# Three resolution lengths from an InGaN/GaN depth profile

I want to infer the roughness and the leading and trailing lengths of a sputter depth profile from the indium signal of a periodic stack, and to know how firmly the data fix each of them.

## Premises

The depth $z$ increases into the sample. The stack consists of InGaN wells of width $w$ = 3 nm in GaN, with period $P$ = 12 nm. I take the wells to be abrupt and uniform, one of them centred at an unknown depth $z_0$. I assume a constant erosion rate, a signal linear in the indium fraction $x$ with unknown sensitivity $C$, and a stretch of stack over which the profile is periodic:

$$I(z)=C\int x(z')\,g(z-z')\,dz'.$$

The response $g$ is the convolution of three functions of unit area:

- a Gaussian of standard deviation $\sigma$, the roughness;
- a leading edge $e^{z/L_g}/L_g$ for $z<0$, zero otherwise;
- a trailing edge $e^{-z/L_d}/L_d$ for $z>0$, zero otherwise.

All three lengths are positive and independent of depth.

## Contrast transfer

Convolution multiplies a wave $e^{iqz}$ by $G(q)=\int g(z)e^{-iqz}dz$. By the convolution theorem $G$ is the product of the three separate transforms,

$$G(q)=\frac{e^{-q^2\sigma^2/2}}{(1-iqL_g)(1+iqL_d)}.$$

At $q=k=2\pi/P$ its modulus is the amplitude fraction kept by a sinusoidal composition of period $P$:

$$T=\frac{\exp(-2\pi^2\sigma^2/P^2)}{\sqrt{[1+(2\pi L_g/P)^2][1+(2\pi L_d/P)^2]}}.\tag{1}$$

One value of $T$ cannot fix three lengths, but rectangular wells supply several sinusoids at once. With $\bar x$ the mean indium fraction,

$$x(z)=\bar x\Big[1+2\sum_{n\ge1}S_n\cos nk(z-z_0)\Big],\qquad S_n=\frac{\sin(n\pi w/P)}{n\pi w/P},$$

and $S_1$, $S_2$, $S_3$ are positive for my wells. I write the signal as $I=A_0+\sum_{n\ge1} A_n\cos(nkz+\theta_n)$ and define $a=kL_g$, $b=kL_d$, $s=k^2\sigma^2$. For these three harmonics,

$$T_n=\frac{A_n}{2A_0S_n}=\frac{e^{-n^2s/2}}{\sqrt{(1+n^2a^2)(1+n^2b^2)}},\qquad \theta_n=\arctan na-\arctan nb-nkz_0.\tag{2}$$

## Data

The readings below are made for the exercise and rounded as data are. They stand for $N$ = 800 equally spaced samples $I_j$ over 10 whole periods, each with independent noise of standard deviation $\eta$ = 40 signal units. I neglect aliasing and rounding errors.

The cosine coefficients are $(2/N)\sum_j I_j\cos nkz_j$, and likewise for the sines. Orthogonality makes them uncorrelated with each other and with the mean. Each has variance $\varepsilon^2=2\eta^2/N$, while the mean has variance $\eta^2/N$. To first order, $A_n$ therefore has standard error $\varepsilon$ and $\theta_n$ has standard error $\varepsilon/A_n$, all uncorrelated.

| $n$ | $A_n$ (signal units) | $\theta_n$ (rad) |
|---|---|---|
| 0 | 1001 ± 1.4 | none |
| 1 | 1186 ± 2.0 | −0.871 ± 0.002 |
| 2 | 372 ± 2.0 | −1.444 ± 0.005 |
| 3 | 68 ± 2.0 | −1.91 ± 0.03 |

I hold the third harmonic back as a check. That leaves five readings for the five unknowns $C$, $z_0$, $s$, $a$ and $b$, with $C$ entering through the product $A_0=C\bar x$.

## Inversion

Dividing by $A_0$ removes the sensitivity and gives $T_1$ = 0.658 and $T_2$ = 0.292. The denominator of (1) exceeds one, so $T_1$ already bounds the roughness: $\sigma<\sqrt{-2\ln T_1}/k$ = 1.75 nm.

The roughness enters $\ln T_n$ in proportion to $n^2$, and the offset enters $\theta_n$ in proportion to $n$. Both drop out of the combinations

$$D=\ln T_2-4\ln T_1=m(a)+m(b),\qquad \psi=\theta_2-2\theta_1=h(b)-h(a),\tag{3}$$

where

$$m(u)=2\ln(1+u^2)-\tfrac12\ln(1+4u^2),\qquad h(u)=2\arctan u-\arctan 2u.$$

Their derivatives are

$$h'(u)=\frac{6u^2}{(1+u^2)(1+4u^2)},\qquad m'(u)=2u\,h'(u).$$

For $u>0$, then, $h$ rises from 0 to $\pi/2$ and $m$ rises from 0 without bound. The amplitudes are unchanged when $L_g$ and $L_d$ are exchanged, but $\psi$ changes sign, so it tells me which edge is longer. I find $D$ = 0.443 and $\psi$ = 0.298 rad. Since $\psi>0$, the trailing edge is the longer one.

To invert $h(u)=\chi$ I use $\tan h=2u^3/(1+3u^2)$. Cardano's formula gives the positive root of this cubic:

$$u=U(\chi)=\tfrac12\tan\chi\,\Big[1+\tan^{2/3}\tfrac{\chi}{2}+\cot^{2/3}\tfrac{\chi}{2}\Big].$$

With $b=U(\psi+h(a))$, a single equation remains:

$$m(a)+m\big(U(\psi+h(a))\big)=D.$$

Its left side increases strictly with $a$, from $m(U(\psi))$ at $a=0$ to infinity as $\psi+h(a)$ approaches $\pi/2$. For $0<\psi<\pi/2$ there is thus a unique solution with $a>0$ provided $D>m(U(\psi))$. This threshold is 0.294, and my $D$ exceeds it.

The root is $a$ = 0.367, which gives $b$ = 0.847. The first harmonic then yields

$$s=-2\ln T_1-\ln(1+a^2)-\ln(1+b^2),\tag{4}$$

equal to 0.169 and positive, as the model requires.

## How the errors carry through

I work to first order, writing $\delta$ for a deviation and $e_n=\delta A_n/A_n$ for a relative one, with variance $v_n$. For $n\ge1$, $v_n$ is also the variance of $\theta_n$. From (3),

$$\delta D=3e_0-4e_1+e_2,\qquad \delta\psi=\delta\theta_2-2\,\delta\theta_1,$$

so that

$$V_D=9v_0+16v_1+v_2,\qquad V_\psi=4v_1+v_2.$$

The standard errors are 0.0096 for $D$ and 0.0063 rad for $\psi$. The two are uncorrelated, because one comes from amplitudes and the other from phases.

Differentiating the model side of (3) gives

$$\delta D=2a\,h'(a)\,\delta a+2b\,h'(b)\,\delta b,\qquad \delta\psi=h'(b)\,\delta b-h'(a)\,\delta a,$$

with the solution

$$\delta a=\frac{\delta D-2b\,\delta\psi}{2(a+b)\,h'(a)},\qquad \delta b=\frac{\delta D+2a\,\delta\psi}{2(a+b)\,h'(b)}.\tag{5}$$

Inserting these in the differential of (4), I obtain

$$\delta s=-2\,\delta\ln T_1-\kappa\,\delta D+M\,\delta\psi,\qquad \kappa=\frac{1+4ab}{6ab},\quad M=\frac{b-a}{3ab}.\tag{6}$$

Here $\delta\ln T_1=e_1-e_0$ shares readings with $\delta D$, so I collect the coefficient of each $e_n$ before squaring. The variances are

$$V_a=\frac{V_D+4b^2V_\psi}{4(a+b)^2h'(a)^2},\qquad V_b=\frac{V_D+4a^2V_\psi}{4(a+b)^2h'(b)^2},$$

$$V_s=(2-3\kappa)^2v_0+(4\kappa-2)^2v_1+\kappa^2v_2+M^2V_\psi.$$

Converting to lengths gives the parameters of the model:

| Length | Value (nm) | Error formula | Standard error (nm) |
|---|---|---|---|
| $\sigma=\sqrt s/k$ | 0.786 | $\sqrt{V_s}/(2k^2\sigma)$ | 0.021 |
| $L_g=a/k$ | 0.701 | $\sqrt{V_a}/k$ | 0.025 |
| $L_d=b/k$ | 1.619 | $\sqrt{V_b}/k$ | 0.013 |

The leading length has the largest relative error, 3.5 percent. For small $a$, $h'(a)\simeq6a^2$, so at fixed data errors the error from (5) grows as $1/a^2$. The reason shows in (2): to lowest order $\ln(1+n^2a^2)\simeq n^2a^2$ and $\arctan na\simeq na$, so a short leading edge acts like extra roughness together with a depth offset.

Averaging the product of $\delta a$ and $\delta s$ measures this trade-off:

$$\operatorname{cov}(a,s)=\frac{3(2-3\kappa)v_0-4(4\kappa-2)v_1-\kappa v_2-2bMV_\psi}{2(a+b)\,h'(a)}.$$

The correlation coefficient of $L_g$ and $\sigma$ comes out as -0.86.

## An error in the well width

If the width I adopt is too large by $\delta w$, then $\delta\ln T_n=-\lambda_n\,\delta w$, with

$$\lambda_n=\frac{d\ln S_n}{dw}=\frac{n\pi}{P}\cot\frac{n\pi w}{P}-\frac1w.$$

Hence $\delta D=(4\lambda_1-\lambda_2)\,\delta w$ and $\delta\psi=0$. For an assumed $\delta w$ = 0.1 nm, (5) and (6) shift $L_g$ by 0.008 nm, $L_d$ by 0.006 nm and $\sigma$ by -0.046 nm. The first two shifts lie within the standard errors. The shift in $\sigma$ exceeds its standard error, so I need the well width to better than this before the noise limits the roughness.

## Check and contrast budget

The phase $\theta_1$ fixes $z_0$ = 0.99 nm, modulo $P$. With no parameter left free, (2) predicts $A_3$ = 69.0 signal units and $\theta_3$ = -1.92 rad. Each agrees with the withheld reading to within that reading's standard error.

At the period of 12 nm, the fraction (1) splits into 0.919 from roughness, 0.939 from the leading edge and 0.763 from the trailing edge. Their product is the retained amplitude fraction 0.658, and in this model the trailing edge costs the most contrast.

The trailing-edge curve stays the lowest of the three factors down to a period of 3.2 nm, below which the roughness costs more. I plot the factors of (1) and their product against the period of a sinusoidal composition, holding $\sigma$ = 0.786 nm, $L_g$ = 0.701 nm and $L_d$ = 1.619 nm fixed. The points are the readings $T_n$ at the periods $P/n$: the first two lie on the product by construction, while the withheld third, at 4 nm, meets it without adjustment.

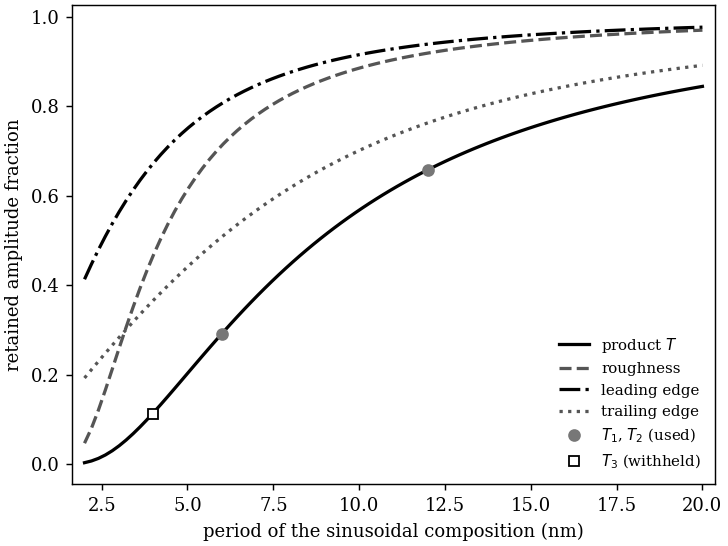

